Time-reversal breaking in a superconductor with three frustrated bands

1. Premises and statement

A superconductor with three bands has three order parameters ψⱼ = |ψⱼ| exp(iφⱼ), j = 1, 2, 3. The results below hold under the following premises.

(A) The state is uniform in space and there is no magnetic field. The amplitudes |ψⱼ| are fixed and nonzero, and the phases φⱼ are classical variables.

(B) The phases enter the energy through interband Josephson coupling, a term proportional to ψⱼ*ψₗ + ψₗ*ψⱼ for each pair of bands, where the star denotes complex conjugation. The phase-dependent energy per unit cell is then

E = J₁₂ cos(φ₁ − φ₂) + J₂₃ cos(φ₂ − φ₃) + J₃₁ cos(φ₃ − φ₁),  (1)

with real, nonzero constants Jⱼₗ = Jₗⱼ. In this convention a positive coupling favours the phase difference π and a negative coupling favours 0.

(C) For the dynamics, let nⱼ be the excess number of pairs per cell in band j. It is canonically conjugate to ħφⱼ and costs the energy nⱼ²/(2χⱼ), with a constant susceptibility χⱼ > 0. There is no damping, and the cell stays neutral: n₁ + n₂ + n₃ = 0.

Sets of phases that differ by a common constant, or by multiples of 2π, count as the same state. Time reversal replaces ψⱼ by ψⱼ*, that is φⱼ by −φⱼ, and leaves E unchanged. It maps a state onto itself if and only if each phase difference equals its own negative modulo 2π, which means that each difference is 0 or π. Such a state is called collinear. Any other state is called chiral, and it breaks time-reversal symmetry.

Theorem. Let P = J₁₂J₂₃J₃₁ be positive.

(a) The minimum of E is chiral if and only if the inverse magnitudes of the couplings obey the three strict triangle inequalities

1/|J₂₃| < 1/|J₁₂| + 1/|J₃₁|,
1/|J₃₁| < 1/|J₁₂| + 1/|J₂₃|,
1/|J₁₂| < 1/|J₂₃| + 1/|J₃₁|.  (2)

The minimum is then doubly degenerate, and time reversal exchanges the two states.

(b) If one of the inequalities fails, the case of equality included, the minimum is a single collinear state. In it the two stronger couplings have their favoured phase differences and the weakest has its least favoured one.

(c) For three equal positive couplings the two minima have the phases (φ₁, φ₂, φ₃) = (0, ±2π/3, ∓2π/3).

(d) There are two modes of oscillation of the relative phases. On the boundary of the region (2) one frequency vanishes and the other stays positive. Near the boundary the lower frequency is proportional to the square root of the distance from it, with a prefactor √2 times as large on the chiral side as on the collinear side.

For P < 0 the minimum is a single collinear state, whatever the magnitudes of the couplings.

2. Removal of the signs of the couplings

Write φⱼ = φⱼ′ + mⱼπ with mⱼ = 0 or 1, and put sⱼ = cos(mⱼπ) = ±1. In the primed phases the energy has the form (1) with the couplings Jⱼₗ′ = sⱼsₗJⱼₗ. The magnitudes are unchanged. So is the product P, because each sⱼ occurs in it twice. The shift takes collinear states into collinear states, and it commutes with time reversal because π and −π are the same phase. It therefore changes neither the number of minima nor their symmetry.

Let σ be the sign of P, and choose s₁ = 1, s₂ = σ sign(J₁₂) and s₃ = σ sign(J₃₁). Then J₁₂′ = σ|J₁₂| and J₃₁′ = σ|J₃₁|, and the invariance of P gives J₂₃′ = σ|J₂₃|. All three couplings now have the sign of P.

If P < 0, all three are negative. The three terms of (1) reach their least values together when φ₁′ = φ₂′ = φ₃′, and in no other state. This proves the last sentence of the theorem.

If P > 0, all three are positive, and each term is least when its phase difference is an odd multiple of π. The three differences in (1) add up to zero, whereas three odd multiples of π cannot. The three terms thus cannot be minimised together, and this is what frustration means here. From now on all Jⱼₗ are taken positive and the primes are dropped.

3. The energy as a squared length

Define three positive numbers

a₁ = √(J₁₂J₃₁/J₂₃) = √P/J₂₃,
a₂ = √(J₁₂J₂₃/J₃₁) = √P/J₃₁,
a₃ = √(J₂₃J₃₁/J₁₂) = √P/J₁₂.  (3)

Multiplying them in pairs gives a₁a₂ = J₁₂, a₂a₃ = J₂₃ and a₃a₁ = J₃₁. Assign to band j the complex number zⱼ = aⱼ exp(iφⱼ), a vector in the plane with fixed length and free direction, and let S = z₁ + z₂ + z₃. Its squared length is

|S|² = a₁² + a₂² + a₃² + 2a₁a₂ cos(φ₁ − φ₂) + 2a₂a₃ cos(φ₂ − φ₃) + 2a₃a₁ cos(φ₃ − φ₁).

The last three terms add up to 2E, so that

E = ½|S|² − ½(a₁² + a₂² + a₃²).  (4)

The second term does not depend on the phases. Minimising E is therefore the same as making the sum of three vectors of given lengths as short as possible.

By (3) the aⱼ are the inverse couplings times the common factor √P. The inequalities (2) are thus the triangle inequalities for a₁, a₂ and a₃. Number the bands so that J₂₃ is a weakest coupling, which makes a₁ a largest length. The inequalities a₂ < a₁ + a₃ and a₃ < a₁ + a₂ then hold automatically, and (2) reduces to δ > 0, where

δ = a₂ + a₃ − a₁ = √P (1/J₁₂ + 1/J₃₁ − 1/J₂₃).  (5)

The quantity δ serves as the signed distance from the boundary.

4. The minima

Case δ > 0. By (4), any state with S = 0 is a minimum. The condition S = 0 reads z₃ = −(z₁ + z₂). Taking the squared modulus gives a₃² = a₁² + a₂² + 2a₁a₂ cos(φ₁ − φ₂), or

cos(φ₁ − φ₂) = (a₃² − a₁² − a₂²)/(2a₁a₂) = ½(J₂₃J₃₁/J₁₂² − J₃₁/J₂₃ − J₂₃/J₃₁).  (6)

The right side lies strictly between −1 and 1 if and only if |a₁ − a₂| < a₃ < a₁ + a₂, which is the set of three triangle inequalities. Equation (6) then has two solutions for φ₁ − φ₂ modulo 2π. They have opposite signs, and neither is 0 or π. For each of them the vector −(z₁ + z₂) has the length a₃, so it is an allowed z₃ and fixes φ₃.

There are thus two minima, both chiral. In each, the three vectors laid head to tail close a triangle. The two triangles are mirror images, related by complex conjugation and hence by time reversal. The other two cosines follow from (6) by cyclic permutation of the indices. The least energy is

E₀ = −½(a₁² + a₂² + a₃²) = −(P/2)(1/J₁₂² + 1/J₂₃² + 1/J₃₁²).  (7)

Case δ ≤ 0. The triangle inequality for complex numbers, used twice, gives

|S| ≥ a₁ − |z₂ + z₃| ≥ a₁ − a₂ − a₃ = |δ|.

The second step is an equality if and only if z₂ and z₃ point the same way. The first is then an equality if and only if z₂ + z₃ points opposite to z₁. One state meets both conditions, the collinear state φ₂ = φ₃ = φ₁ + π. Its energy is

E₀ = −J₁₂ − J₃₁ + J₂₃ = ½δ² − ½(a₁² + a₂² + a₃²).  (8)

The couplings J₁₂ and J₃₁ have their favoured difference π, while the weakest coupling J₂₃ has the difference 0. The two cases together prove (a) and (b).

For equal couplings J > 0 all aⱼ equal √J, and (6) gives cos(φ₁ − φ₂) = −1/2. With φ₁ = 0 this means φ₂ = ±2π/3, and z₃ = −(z₁ + z₂) gives φ₃ = ∓2π/3. The energy (7) is −3J/2. This proves (c).

Expressions (7) and (8) differ by ½δ², and the aⱼ are smooth functions of the couplings. Hence E₀ and its first derivatives are continuous at the boundary, while the second derivative with respect to δ jumps there.

5. The order parameter of the chiral state

The derivative of (1) with respect to φ₁ is

∂E/∂φ₁ = −J₁₂ sin(φ₁ − φ₂) + J₃₁ sin(φ₃ − φ₁),  (9)

and the other two follow by cyclic permutation. At a stationary point all three vanish, so three quantities share one value:

J₁₂ sin(φ₁ − φ₂) = J₂₃ sin(φ₂ − φ₃) = J₃₁ sin(φ₃ − φ₁) = I.  (10)

The quantity I changes sign under time reversal and vanishes in a collinear state. In the chiral state, (6) gives

I² = a₁²a₂²[1 − cos²(φ₁ − φ₂)] = ¼[4a₁²a₂² − (a₃² − a₁² − a₂²)²].

The bracket is a difference of squares and equals [(a₁ + a₂)² − a₃²][a₃² − (a₁ − a₂)²]. Factoring once more,

I² = ¼(a₁ + a₂ + a₃)(a₂ + a₃ − a₁)(a₃ + a₁ − a₂)(a₁ + a₂ − a₃).  (11)

By Heron's formula, |I| is twice the area of the triangle. The second factor in parentheses is δ. As δ tends to zero, the other three tend to 2a₁, 2a₃ and 2a₂, so that to first order in δ

I² ≈ 2a₁a₂a₃δ.  (12)

The two chiral states thus merge continuously into the collinear state as the triangle flattens, with I proportional to ±√δ.

6. Curvature, other stationary points and the barrier

Displace the phases from a stationary point by small amounts θⱼ. The linear terms vanish, and expansion of the cosines gives the second-order change

ΔE = ½[k₁₂(θ₁ − θ₂)² + k₂₃(θ₂ − θ₃)² + k₃₁(θ₃ − θ₁)²],
kⱼₗ = −Jⱼₗ cos(φⱼ − φₗ).  (13)

This is ½ Σ Hⱼₗθⱼθₗ, summed over j and l, with a symmetric matrix H. Its off-diagonal elements are −kⱼₗ, and its diagonal elements are H₁₁ = k₁₂ + k₃₁, H₂₂ = k₁₂ + k₂₃ and H₃₃ = k₂₃ + k₃₁. Each row sums to zero, so det H = 0. The minor obtained by deleting the first row and column is

D = (k₁₂ + k₂₃)(k₂₃ + k₃₁) − k₂₃² = k₁₂k₂₃ + k₂₃k₃₁ + k₃₁k₁₂.  (14)

Because this expression is symmetric in the bands, all three principal minors of order two equal D. It is the determinant of the quadratic form in the two relative phases θ₂ − θ₁ and θ₃ − θ₁, so a negative D marks a saddle point.

Where S = 0, the displacement changes S to first order by i Σ zⱼθⱼ. Equation (4) then gives ΔE = ½|Σ zⱼθⱼ|², and therefore

Hⱼₗ = aⱼaₗ cos(φⱼ − φₗ),  D = a₁²a₂² sin²(φ₁ − φ₂) = I².  (15)

In a collinear state one can write zⱼ = εⱼaⱼ with signs εⱼ = ±1. Then kⱼₗ = −εⱼεₗaⱼaₗ, and (14) becomes

D = ε₁ε₂ε₃ a₁a₂a₃ (ε₁a₁ + ε₂a₂ + ε₃a₃).  (16)

For the state φ₂ = φ₃ = φ₁ + π the signs are (+, −, −), and D = −a₁a₂a₃δ.

These two kinds exhaust the stationary points. Indeed, (4) gives ∂E/∂φⱼ = −Im(S*zⱼ), which vanishes for all j if and only if S = 0 or all three vectors lie on the line through S. There are four collinear states. The one with all vectors parallel has the largest |S| and is the maximum. Those with z₂ or z₃ opposite to the other two vectors have D < 0 by (16) and are saddles. The one with z₁ opposite is a saddle for δ > 0 and the minimum for δ ≤ 0. Thus E has no metastable minimum.

The barrier between the two chiral states follows from the same geometry. By (10), sin(φ₂ − φ₃) has opposite signs in them, so a continuous path of uniform states joining them passes through φ₂ − φ₃ = 0 or π. In the first case |S| ≥ a₂ + a₃ − a₁ = δ. In the second case |S| ≥ a₁ − |a₂ − a₃|, which is at least δ because a₁ is a largest length.

One path attains this bound. Keep z₁ opposite to z₂ + z₃, close the angle between z₂ and z₃, and reopen it in the other sense. Along this path |S| = |z₂ + z₃| − a₁ rises from 0 to δ and falls back to 0. By (4), the barrier per cell is

U = ½δ².  (17)

7. The relative-phase modes

By premise (C) the Hamiltonian per cell is W = Σ nⱼ²/(2χⱼ) + E. With the convention that ψⱼ turns as exp(−iμⱼt/ħ), where μⱼ = ∂W/∂nⱼ is the chemical potential of a pair, Hamilton's equations are

ħ dφⱼ/dt = −nⱼ/χⱼ,  ħ dnⱼ/dt = ∂E/∂φⱼ.  (18)

Comparison with (9) and (10) shows the meaning of I. In a chiral state pairs pass from band 1 to 2, from 2 to 3 and from 3 to 1 at the common signed rate I/ħ per cell, so that no band gains or loses pairs. The two minima differ in the sense of this circulation.

Differentiate the first of equations (18) and insert the second. With Cⱼ = ħ²χⱼ the result is Cⱼ d²φⱼ/dt² = −∂E/∂φⱼ. Small oscillations about a minimum, with θⱼ proportional to cos ωt, therefore obey

ω²Cⱼθⱼ = Σₗ Hⱼₗθₗ.  (19)

Let C be the diagonal matrix with the elements Cⱼ. In the expansion of det(H − ω²C) the constant term is det H = 0, and the term in ω² contains the three minors D. This gives

det(H − ω²C) = −C₁C₂C₃ ω²(ω⁴ − Tω² + Q),
T = H₁₁/C₁ + H₂₂/C₂ + H₃₃/C₃,
Q = D(C₁ + C₂ + C₃)/(C₁C₂C₃).  (20)

The factor ω² belongs to θ₁ = θ₂ = θ₃, a common shift that does not change the state. The other two roots are the relative-phase modes, or Leggett modes:

ω±² = ½[T ± √(T² − 4Q)].  (21)

Both roots are real and non-negative, since H is symmetric and positive semidefinite at a minimum and the Cⱼ are positive. Summing (19) over j gives Σ Cⱼθⱼ = 0 for ω ≠ 0. By (18) this implies Σ nⱼ = 0, so these modes respect the neutrality required in (C).

At the minimum, D = I² for δ > 0 and D = a₁a₂a₃|δ| for δ ≤ 0. The product ω₊²ω₋² = Q is therefore positive on both sides of the boundary and zero on it. On the boundary S = 0 still holds, so (15) gives Hⱼⱼ = aⱼ², and T takes the positive value

T₀ = a₁²/C₁ + a₂²/C₂ + a₃²/C₃.

Hence ω₋ = 0 and ω₊² = T₀ there: one mode softens and the other does not.

The phases at the minimum are continuous across the boundary, and so is T. To first order in δ, therefore, ω₋² = Q/ω₊² ≈ Q/T₀. Inserting (12) on the chiral side and (16) on the collinear side gives

ω₋² ≈ 2Bδ for δ > 0,  ω₋² ≈ B|δ| for δ < 0,
B = a₁a₂a₃(C₁ + C₂ + C₃)/(C₁C₂C₃T₀),  (22)

with B evaluated at the boundary point. Taking square roots completes the proof of (d).

8. The symmetric case

Let J₁₂ = J₃₁ = J > 0 and J₂₃ = rJ with r > 0. The last two inequalities in (2) read 1/J < 1/J + 1/(rJ) and hold for every r. The first reads 1/(rJ) < 2/J. The minimum is thus chiral if and only if

r > 1/2, that is J₂₃ > J/2.  (23)

Set φ₁ = 0. For r ≤ 1/2, equation (8) applies, with φ₂ = φ₃ = π and E₀ = −(2 − r)J.

For r > 1/2, equations (6), (7) and (10) apply. They do not depend on which coupling is weakest, so they hold for r > 1 as well. Equation (6) and its cyclic partner give cos φ₂ = cos φ₃ = −1/(2r), and (10) gives sin φ₃ = −sin φ₂. The two minima are therefore (0, ±β, ∓β), with β between π/2 and π and

cos β = −1/(2r),  E₀ = −[r + 1/(2r)]J,  |I| = J √(1 − 1/(4r²)).  (24)

The collinear state corresponds to β = π. For 1/2 < r ≤ 1 the coupling J₂₃ is a weakest one. With a₁ = √(J/r) and a₂ = a₃ = √(rJ), equations (5) and (17) then give the barrier

U = J(2r − 1)²/(2r).  (25)

For the modes take equal susceptibilities χⱼ = χ, and define ω₀ by ħω₀ = √(J/χ). The stiffnesses in (13) are k₁₂ = k₃₁ = −J cos β and k₂₃ = −rJ cos 2β. Direct multiplication shows that H has two eigenvectors besides the common shift. The antisymmetric vector (0, 1, −1) changes β and has the eigenvalue k₁₂ + 2k₂₃. The symmetric vector (2, −1, −1) turns band 1 against the other two and has the eigenvalue 3k₁₂. Call their frequencies ωₐ and ωₛ.

In the collinear state k₁₂ = J and k₂₃ = −rJ, so that

ωₐ² = (1 − 2r)ω₀²,  ωₛ² = 3ω₀²  (r ≤ 1/2).  (26)

In the chiral state k₁₂ = J/(2r) and k₂₃ = [r − 1/(2r)]J, so that

ωₐ² = [2r − 1/(2r)]ω₀²,  ωₛ² = 3ω₀²/(2r)  (r ≥ 1/2).  (27)

The antisymmetric mode is the one that softens. At the threshold the slope of ωₐ²/ω₀² against r is −2 from below and +4 from above, which is the factor 2 of (22). At r = 1 the two modes are degenerate, with ω² = 3ω₀²/2.

The ratio r is varied in the figure at fixed J and χ, and the squared frequencies (26) and (27) are plotted in units of ω₀². The antisymmetric branch falls linearly to zero at r = 1/2 and leaves the threshold twice as steeply on the chiral side. The symmetric branch is constant in the collinear state, decreases in the chiral state, and crosses the other branch at r = 1.

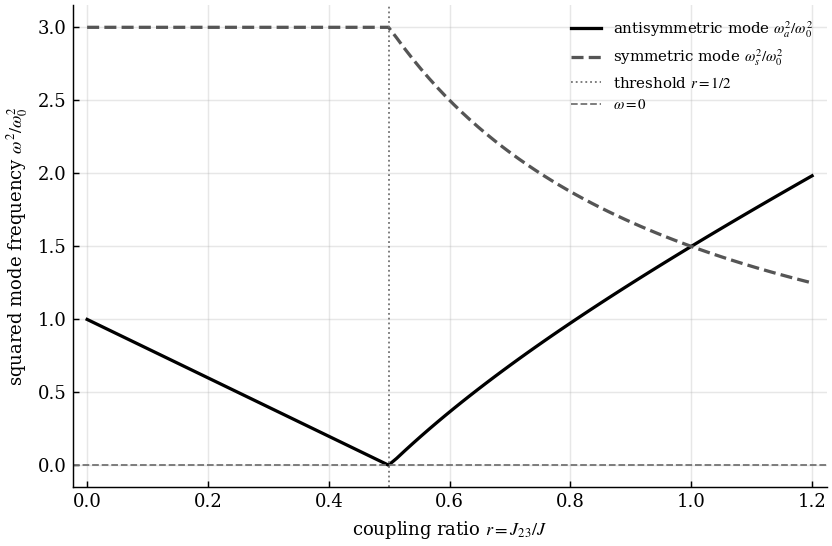

9. Numerical illustration

Consider a model superconductor with the assumed parameters J = 0.01 meV per cell and χ = 0.5 eV⁻¹ per cell in each band. Its mode energies have the scale ħω₀ = 4.47 meV, and the threshold lies at J₂₃ = 0.00500 meV. Varying r = J₂₃/J in (8), (24), (26) and (27) gives the following values for this model.

r | state | β/π | −E₀/J | I/J (magnitude) | ħωₐ (meV) | ħωₛ (meV)
0.3 | collinear | 1 | 1.700 | 0 | 2.83 | 7.75
0.49 | collinear | 1 | 1.510 | 0 | 0.632 | 7.75
1/2 | threshold | 1 | 3/2 | 0 | 0 | 7.75
0.51 | chiral | 0.937 | 1.490 | 0.197 | 0.890 | 7.67
0.8 | chiral | 0.715 | 1.425 | 0.781 | 4.42 | 6.12
1 | chiral | 2/3 | 3/2 | 0.866 | 5.48 | 5.48

The rows r = 0.49 and r = 0.51 lie at equal distances from the threshold. Their soft frequencies have the ratio 1.407, within one percent of the limiting value √2.

At r = 0.3 the inverse couplings 1/J₁₂, 1/J₃₁ and 1/J₂₃ stand in the ratio 1 : 1 : 3.33. The third exceeds the sum of the other two, no triangle closes, and time-reversal symmetry is kept. At r = 0.8 the ratio is 1 : 1 : 1.25, and the triangle closes. The two minima then have φ₂ = −φ₃ = ±128.7°, they carry opposite interband circulations of 1.19 × 10¹⁰ pairs per cell and second, and they are separated by a barrier of 0.00225 meV per cell.